## The von Neumann pointer with a Gaussian meter

### Setup and result

A system observable $A$ acts on a finite-dimensional space and has non-degenerate eigenvalues, $A|a_n\rangle=a_n|a_n\rangle$. The system starts in $|\psi\rangle=\sum_n c_n|a_n\rangle$ with $\sum_n|c_n|^2=1$. The meter has canonical operators $Q$ and $P$ with $[Q,P]=i\hbar$, and it starts in the pure state $|\phi\rangle$ with the real amplitude

$$\phi(x)=(2\pi s^2)^{-1/4}\,e^{-x^2/(4s^2)} ,$$

so that $\langle Q\rangle=0$ and the standard deviation of $Q$ is $s$. The two are coupled by

$$U=e^{-igAP/\hbar},\qquad g>0,$$

after which $Q$ is read. Write $\langle A\rangle$ and $\mathrm{Var}(A)$ for the mean and variance of $A$ in $|\psi\rangle$. The claims are as follows.

1. The reading has probability density $\mathcal P(x)=\sum_n|c_n|^2\,|\phi(x-ga_n)|^2$.
2. Its mean is $g\langle A\rangle$ and its variance is $s^2+g^2\,\mathrm{Var}(A)$.
3. When the reading is discarded, the system's density matrix elements are $\rho_{nm}=c_nc_m^*\,e^{-g^2(a_n-a_m)^2/(8s^2)}$.
4. The measurement of $A$ becomes projective if and only if $g\delta/s\to\infty$, where $\delta$ is the smallest distance between two eigenvalues.

For claim 4, assign the outcome $a_n$ to the window $W_n$: $|x-ga_n|<g\delta/2$. These windows do not overlap. Let $\eta$ be the probability that $x$ falls outside $W_n$, given that the system is found in $|a_n\rangle$ afterwards. The joint probability of $W_n$ and $a_n$ is then $|c_n|^2(1-\eta)$, while that of $W_n$ and any other eigenvalue is at most $\eta$. If $\eta\to0$, outcome $n$ occurs with the Born probability $|c_n|^2$. For $c_n\neq0$ the conditional system state then has weight tending to 1 on $|a_n\rangle$, so it tends to $|a_n\rangle\langle a_n|$. Conversely, a projective measurement with its outcome discarded leaves no coherence between different eigenstates, whatever the initial state. Each derivation therefore has to supply $\eta$ and the coherence factor.

**A model device.** Take an electron spin in a silicon quantum dot, with $A=\sigma_z$, coupled to one mode of a microwave resonator. The mode has lowering operator $b$, with $[b,b^\dagger]=1$, and starts in its vacuum. In the frame rotating with spin and mode, the Hamiltonian during a pulse of length $\tau$ is assumed to be

$$H=i\hbar\chi\,\sigma_z(b^\dagger-b).$$

The meter variables are the quadratures

$$Q=s(b+b^\dagger),\qquad P=\frac{i\hbar}{2s}(b^\dagger-b),$$

which satisfy $[Q,P]=i\hbar$. Hence $H=2s\chi\,\sigma_zP$, and the pulse produces $U$ with $g=2s\chi\tau$.

### First derivation: wave functions

**Joint state.** On the eigenstate $|a_n\rangle$ the operator $U$ acts as $e^{-iga_nP/\hbar}$. With $P=-i\hbar\,d/dx$ this is $e^{-ga_n\,d/dx}$, a translation of the meter by $ga_n$. By linearity,

$$\langle x|U\,|\psi\rangle|\phi\rangle=\sum_n c_n\,\phi(x-ga_n)\,|a_n\rangle .$$

**Distribution.** The Born rule gives the joint density for reading $x$ and finding $a_n$ as $|c_n|^2|\phi(x-ga_n)|^2$. Summing over $n$ gives claim 1.

**Moments.** The density $|\phi(x-ga_n)|^2$ is normal with mean $ga_n$ and variance $s^2$. Its second moment is therefore $s^2+g^2a_n^2$. Averaging over $n$,

$$\langle x\rangle=g\langle A\rangle,\qquad \langle x^2\rangle=s^2+g^2\langle A^2\rangle ,$$

and subtracting $\langle x\rangle^2$ gives claim 2.

**Coherences.** Tracing over the meter gives

$$\rho_{nm}=c_nc_m^*\int_{-\infty}^{\infty}\phi(x-ga_n)\,\phi(x-ga_m)\,dx .$$

Put $q=g(a_n-a_m)$ and measure $y$ from the midpoint of the two centres. The exponents combine as

$$\frac{(y-q/2)^2+(y+q/2)^2}{4s^2}=\frac{y^2}{2s^2}+\frac{q^2}{8s^2}.$$

The first term integrates to 1 with the prefactor $(2\pi s^2)^{-1/2}$. The second remains as $e^{-q^2/(8s^2)}$, which is claim 3.

**Projective limit.** The two tails of the normal density beyond $g\delta/2$ give

$$\eta=\frac{2}{\sqrt{2\pi s^2}}\int_{g\delta/2}^{\infty}e^{-y^2/(2s^2)}\,dy=\operatorname{erfc}\!\left(\frac{g\delta}{2\sqrt2\,s}\right).$$

This tends to zero when $g\delta/s\to\infty$, so the condition is sufficient. It is also necessary, because the closest pair of eigenvalues keeps the coherence factor $e^{-g^2\delta^2/(8s^2)}$, which vanishes only in that limit. This proves claim 4.

### Second derivation: operators and characteristic functions

**Meter state.** This route describes the meter by an algebraic condition. Define

$$b=\frac{Q}{2s}+\frac{is}{\hbar}P,\qquad [b,b^\dagger]=1,\qquad b|\phi\rangle=0 .$$

In the model device, $b$ is the mode operator and $|\phi\rangle$ the vacuum. If $[X,Y]$ commutes with $X$ and $Y$, then $e^{X+Y}=e^Xe^Ye^{-[X,Y]/2}$. With $X=iksb^\dagger$ and $Y=iksb$ the commutator is $k^2s^2$. The factor $e^{Y}$ leaves $|\phi\rangle$ unchanged, and $e^{X}$ leaves $\langle\phi|$ unchanged, so

$$\langle e^{ikQ}\rangle_\phi=e^{-k^2s^2/2}.$$

For a real displacement $q$, $iqP/\hbar=q(b-b^\dagger)/(2s)$. With $X=-qb^\dagger/(2s)$ and $Y=qb/(2s)$ the commutator is $q^2/(4s^2)$, so

$$\langle e^{iqP/\hbar}\rangle_\phi=e^{-q^2/(8s^2)}.$$

**Heisenberg evolution.** Since $A$ commutes with $P$ and $[P,Q]=-i\hbar$, the commutator series stops after its first term:

$$U^\dagger QU=Q+\frac{igA}{\hbar}[P,Q]=Q+gA .$$

The projector $\Pi_n=|a_n\rangle\langle a_n|$ commutes with $U$ and does not change.

**Distribution.** The initial state is a product and $Q$ commutes with $A$. The joint characteristic function for the outcome $a_n$ and the reading is

$$C_n(k)=\langle\Pi_n\,e^{ik(Q+gA)}\rangle=|c_n|^2\,e^{ikga_n}\,e^{-k^2s^2/2}.$$

Its inverse Fourier transform is

$$\frac1{2\pi}\int_{-\infty}^{\infty}e^{-ikx}C_n(k)\,dk=\frac{|c_n|^2}{\sqrt{2\pi s^2}}\,e^{-(x-ga_n)^2/(2s^2)} .$$

Summation over $n$ gives claim 1.

**Moments.** The full characteristic function is a product, $C(k)=\langle e^{ikgA}\rangle\,e^{-k^2s^2/2}$. Its logarithm is a sum, and to second order in $k$ it reads

$$\ln C(k)=ik\,g\langle A\rangle-\frac{k^2}{2}\left[g^2\,\mathrm{Var}(A)+s^2\right]+\dots$$

The coefficients of $ik$ and of $-k^2/2$ are the mean and the variance, which gives claim 2.

**Coherences.** The element $\rho_{nm}$ is the expectation value of $|a_m\rangle\langle a_n|$ after the coupling. In the Heisenberg picture,

$$U^\dagger|a_m\rangle\langle a_n|U=|a_m\rangle\langle a_n|\,e^{ig(a_m-a_n)P/\hbar}.$$

The system factor has expectation value $c_nc_m^*$. The meter factor is the momentum characteristic function found above, with $q=g(a_m-a_n)$. The product is claim 3. In this picture coherence is lost because the phase between $|a_n\rangle$ and $|a_m\rangle$ depends on a meter momentum that has a spread.

**Projective limit.** Given $a_n$, let $y=x-ga_n$. Setting $k=-i\lambda$ with real $\lambda>0$ in the meter's characteristic function gives $\langle e^{\lambda y}\rangle=e^{\lambda^2s^2/2}$. Markov's inequality for $e^{\lambda y}$ yields

$$\mathrm{Prob}(y\ge d)\le e^{\lambda^2s^2/2-\lambda d}.$$

The right side is smallest at $\lambda=d/s^2$, where it equals $e^{-d^2/(2s^2)}$. With $d=g\delta/2$ and the same bound for the other tail,

$$\eta\le2\,e^{-g^2\delta^2/(8s^2)} .$$

Thus $g\delta/s\to\infty$ is sufficient. The coherence of the closest pair makes it necessary, as its factor $e^{-g^2\delta^2/(8s^2)}$ must vanish. This proves claim 4 again.

### What each route assumes

Both routes assume that system and meter start uncorrelated, that $U$ is the complete evolution until $Q$ is read, and that the Born rule holds for the reading of $Q$.

**The first route** assumes a pure meter state with a known wave function. Its joint state and claim 1 hold for every normalised $\phi$. Claim 2 needs zero mean and variance $s^2$. The Gaussian shape enters in the overlap integral and in $\eta$, and the overlap also needs the amplitude to be real. To see this, replace $\phi(x)$ by $\phi(x)e^{i\kappa x^2}$ with real $\kappa$. The position density is unchanged, but the overlap integrand gains the phase $e^{-2i\kappa qy}$. Its average over a normal density of variance $s^2$ multiplies the coherence by $e^{-2\kappa^2q^2s^2}$. A large $|\kappa|$ thus removes coherence while $\eta$ stays the same, so loss of coherence alone does not make the reading resolve the eigenvalues.

**The second route** assumes the canonical commutator and the condition $b|\phi\rangle=0$. It uses no wave function. Its two factorisations,

$$C(k)=\langle e^{ikgA}\rangle\langle e^{ikQ}\rangle,\qquad \rho_{nm}=c_nc_m^*\,\langle e^{ig(a_m-a_n)P/\hbar}\rangle,$$

require a product initial state but not the condition on $b$, and they hold for mixed meter states too. That condition enters when the two meter averages are evaluated.

### The model device in numbers

For $\sigma_z$ the eigenvalues are $\pm1$, so $\delta=2$ and the coherence factor is $e^{-g^2/(2s^2)}=e^{-2(\chi\tau)^2}$. If the sign of $x$ is taken as the outcome, one tail of the normal density gives the error probability $\tfrac12\operatorname{erfc}[g/(\sqrt2\,s)]$. Let the coupling rate be an assumed $\chi=$ 0.006 ns$^{-1}$, and let the spin start with probability 0.7 for $\sigma_z=+1$. Two assumed pulse lengths give:

| Quantity | Short pulse | Long pulse |
|---|---|---|
| $\tau$ (ns) | 30 | 300 |
| $g/s$ | 0.360 | 3.60 |
| Mean reading divided by $s$ | 0.144 | 1.44 |
| Variance of reading divided by $s^2$ | 1.11 | 11.9 |
| Coherence factor | 0.937 | 0.00153 |
| Error probability of the sign | 0.359 | 1.59 × 10⁻⁴ |

The short pulse leaves more than half of the coherence and gives an unreliable sign. The long pulse approaches the projective limit in both respects. To bring the coherence factor down to a chosen value $\epsilon$, the pulse must last

$$\tau_\epsilon=\frac1\chi\sqrt{\tfrac12\ln(1/\epsilon)} ,$$

which for $\epsilon=$ 0.000001 is 438 ns in this model.

Claim 1, which gives the density of the reading as a sum of shifted Gaussians, is plotted here for the short pulse ($\tau=$ 30 ns) and the long pulse ($\tau=$ 300 ns), with $\chi=$ 0.006 ns$^{-1}$ and probability 0.7 for $\sigma_z=+1$. After the short pulse the two Gaussians merge into a single peak that extends well to both sides of $x=0$. After the long pulse they form two separate peaks, one on each side, so the sign of $x$ identifies the eigenvalue almost without error.

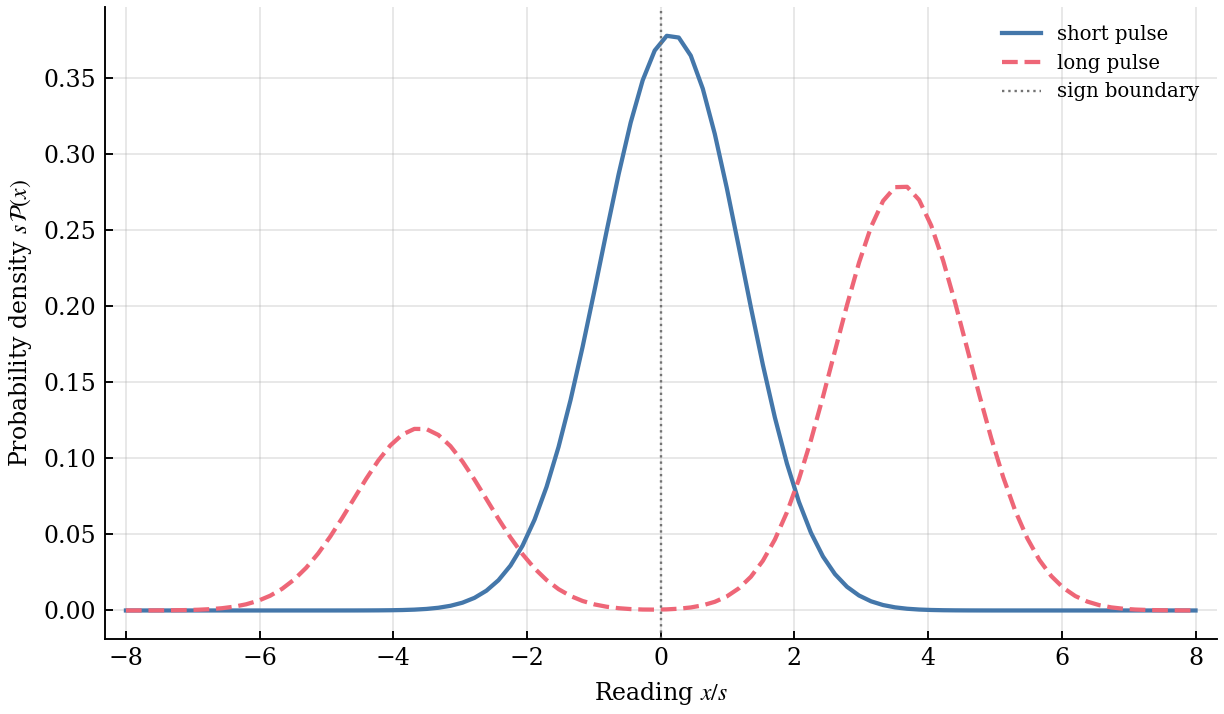

